WRITE TIME OF A HIGH LEVEL WITH BOOSTED WORDLINE

Premises and conventions

An n-channel access transistor connects the bitline to the storage capacitor Cs. The wordline is at VPP and the bitline at VDD, both constant from t = 0 on. The other plate of Cs is at constant potential. The storage node is at VSN < VDD, so the bitline side is the drain and the storage node the source. Current I is positive when it flows into the storage node.

The threshold VT and the capacitance Cs do not depend on VSN. Leakage and series resistance are set to zero. The transistor follows the square law with transconductance factor b:

I = b[(VGS − VT)VDS − VDS²/2] for 0 ≤ VDS ≤ VGS − VT (triode),
I = (b/2)(VGS − VT)² for 0 ≤ VGS − VT ≤ VDS (saturation),
I = 0 for VGS ≤ VT.

Two voltages describe the write:

y = VDD − VSN, the deficit of the stored level, with y = y0 at t = 0,
a = VPP − VDD − VT, the overdrive left when the node has reached VDD.

ln is the natural logarithm. Problems 1 to 4 take a > 0.

Problem 1. Current as a function of the deficit

Find the operating region during the write and express I through y and a.

Solution.
The gate overdrive is
VGS − VT = VPP − VSN − VT = (VPP − VDD − VT) + (VDD − VSN) = a + y.
The drain-source voltage is VDS = VDD − VSN = y.
Since a > 0, y < a + y: the transistor is in triode for every y > 0. Hence

I = b[(a + y)y − y²/2] = (b/2) y (y + 2a).

The current vanishes at y = 0, so the node comes to rest at VDD.

Problem 2. Equation of motion

Derive the differential equation for y(t). At which deficit do its linear and quadratic terms contribute equally?

Solution.
Charge balance on the storage node: Cs dVSN/dt = I. With VDD constant, dVSN/dt = −dy/dt. Therefore

dy/dt = −[b/(2Cs)] y (y + 2a) = −(b a/Cs) y − [b/(2Cs)] y².

The two terms are equal when a y = y²/2, that is at y = 2a. Above this deficit the quadratic term is the larger one, below it the linear term.

Problem 3. Write time

Find the time t in which the deficit falls from y0 to y, with 0 < y < y0.

Solution.
Separate the variables, with u as the running deficit:

t = (2Cs/b) ∫ from y to y0 of du/[u(u + 2a)].

Partial fractions:

1/[u(u + 2a)] = [1/(2a)] [1/u − 1/(u + 2a)].

The antiderivative is [1/(2a)] ln[u/(u + 2a)]. Inserting the limits gives

t = [Cs/(b a)] ln{ y0 (y + 2a) / [y (y0 + 2a)] }.

Dimensions: b is in A/V², so Cs/(b a) is in (A s/V)/(A/V) = s.
Limits: y = y0 gives t = 0. For y → 0 the logarithm diverges, so the full level VDD is approached but not reached in finite time. A write time therefore needs a stated target deficit.

Problem 4. Deficit after a given time

Invert the result for y(t). How long does it take to halve a deficit y?

Solution.
Put τ = Cs/(b a) and E = exp(−t/τ). The write time says

y/(y + 2a) = E y0/(y0 + 2a).

Solve for y:

y [(y0 + 2a) − E y0] = 2a y0 E,
y(t) = 2a y0 E / [2a + y0(1 − E)].

For t ≫ τ, E → 0 in the denominator, and

y(t) → [2a y0/(2a + y0)] exp(−t/τ).

The late decay is exponential with time constant τ. Its prefactor is smaller than y0, because the quadratic term speeds up the early part.

For the halving time, start the write-time formula at y and end it at y/2:

t½ = τ ln{ y (y/2 + 2a) / [(y/2)(y + 2a)] } = τ ln[(y + 4a)/(y + 2a)].

For y → 0 this tends to τ ln 2.

Problem 5. Vanishing overdrive

Let a → 0 from above at fixed y and y0. Find the write time and y(t).

Solution.
Write the logarithm as a difference:

t = [Cs/(b a)] [ln(1 + 2a/y) − ln(1 + 2a/y0)].

With ln(1 + z) = z + O(z²), the bracket is 2a(1/y − 1/y0) + O(a²). The factor a cancels:

t = (2Cs/b)(1/y − 1/y0).

Solving for y,

y(t) = y0/[1 + b y0 t/(2Cs)].

The decay is algebraic: y → 2Cs/(b t) for long times, independent of y0. Halving a deficit y now takes 2Cs/(b y), and this time doubles with each further halving.

Problem 6. Negative overdrive

Let a = −m with 0 < m < y0. Find the write time and the final level.

Solution.
The gate overdrive is y − m and VDS = y. Since y > y − m, the transistor is in saturation as long as y > m:

dy/dt = −[b/(2Cs)] (y − m)².

Separation gives, for m < y < y0,

t = (2Cs/b)[1/(y − m) − 1/(y0 − m)],
y(t) = m + (y0 − m)/[1 + b(y0 − m)t/(2Cs)].

For t → ∞ the deficit tends to m, so

VSN → VDD − m = VPP − VT.

The missing voltage m remains however long the write lasts. Within the premises, the level approaches VDD if and only if a ≥ 0. For m → 0 the formulas go over into those of Problem 5.

Problem 7. Effect of a raised threshold

The threshold rises by δ with 0 < δ < a, while b, Cs, VPP, VDD, y0 and y stay the same. Bound the ratio of the new write time t′ to the old one t. Which change of VPP, or of b, restores the old time?

Solution.
The overdrive falls to a′ = a − δ > 0. In the integral of Problem 3, the integrand at each u grows by the factor

(u + 2a)/(u + 2a′) = 1 + 2δ/(u + 2a′).

This factor decreases with u. The ratio t′/t is a weighted mean of it over y < u < y0, with positive weights, so

(y0 + 2a)/(y0 + 2a′) < t′/t < (y + 2a)/(y + 2a′).

The lower bound exceeds 1: a raised threshold lengthens the write. The upper bound is below a/a′, the ratio of the late time constants.

Restoring by VPP: t depends on VPP and VT through a alone. Raising VPP by δ restores a and with it the write time.
Restoring by b: t is proportional to 1/b at fixed a. Multiplying b by t′/t restores the write time.

Problem 8. Low-temperature device with raised threshold

A model cell is written at VDD = 1.1 V and VPP = 2.3 V. Its storage node starts at 0 V. The write counts as complete at a deficit of 50 mV. The assumed parameters are Cs = 10 fF, b = 20 µA/V² and a reference threshold VT = 0.8 V. At low temperature the threshold is higher by 0.15 V. To isolate this shift, b and Cs are assumed unchanged.

(a) Find both write times.
(b) Find the deficit of the cold cell if the write is stopped at the reference time.
(c) State what restores the reference time.
(d) Find the cold write time when VPP is lowered until a = 0, and the final cold level when the wordline is at VDD.

Solution.

(a) The initial deficit is y0 = VDD = 1.1 V.

Reference:
a = 2.3 − 1.1 − 0.8 = 0.40 V
τ = Cs/(b a) = 1.25 ns
t = τ ln{ y0 (y + 2a)/[y (y0 + 2a)] } = 2.86 ns

Raised threshold:
a′ = 0.40 − 0.15 = 0.25 V
τ′ = Cs/(b a′) = 2 ns
t′ = τ′ ln{ y0 (y + 2a′)/[y (y0 + 2a′)] } = 4.05 ns

The ratio is t′/t = 1.42. It lies between the bounds of Problem 7, which are 1.19 and 1.55. The time constant grows by the larger factor a/a′ = 1.60.

(b) Insert t = 2.86 ns into y(t) of Problem 4, with a′ and τ′:

E = exp(−t/τ′) = 0.240
y = 2a′ y0 E/[2a′ + y0(1 − E)] = 98.6 mV

The cold cell then stores 1.00 V instead of 1.05 V.

(c) Raising VPP by 0.15 V, to 2.45 V, restores a and hence the reference time. At unchanged VPP, the same is achieved by a transconductance factor of 28.3 µA/V², which is 1.42 times the assumed one.

(d) With the raised threshold, a = 0 is reached at

VPP = VDD + VT + δ = 2.05 V.

The algebraic law gives

t = (2Cs/b)(1/y − 1/y0) = 19.1 ns,

which is 4.72 times the cold write time at VPP = 2.3 V.

With the wordline at VDD, m = VT + δ = 0.95 V. This is smaller than y0, so Problem 6 applies. The storage node tends to VDD − m = 0.15 V, and the target deficit of 50 mV is not reached at any time.

The two curves with positive overdrive become straight lines on the logarithmic scale, while the curve for a = 0 keeps flattening. Plotted is the deficit y(t) for the reference cell at VPP = 2.3 V and for the cold cell at VPP = 2.3 V, 2.05 V and 1.1 V, with VDD = 1.1 V, Cs = 10 fF and b = 20 µA/V² held fixed. The reference cell crosses the target deficit first and the cold cell at the same VPP later, whereas the other two curves stay above it throughout the time shown.

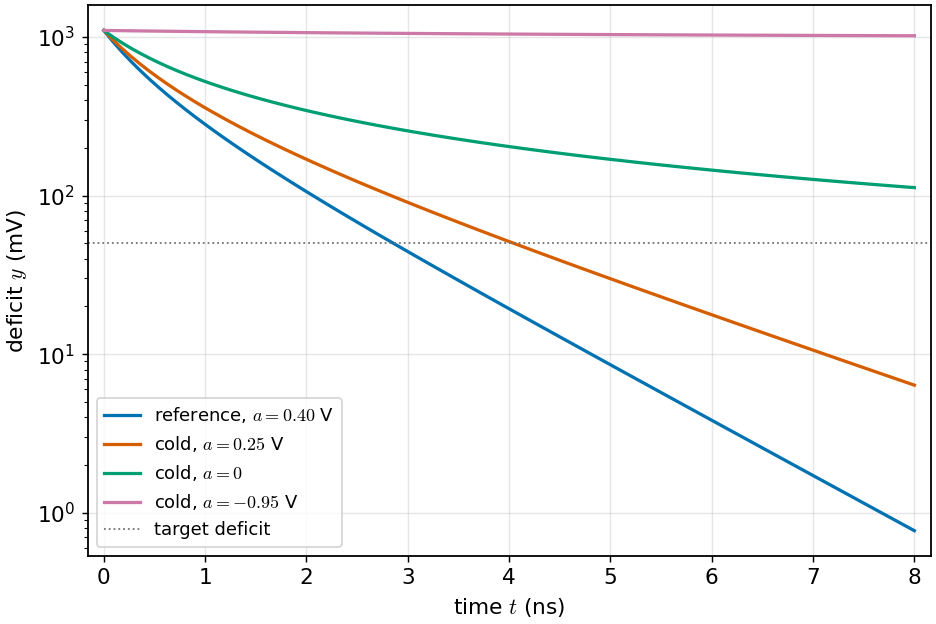

These numbers belong to the model cell with the assumed parameters.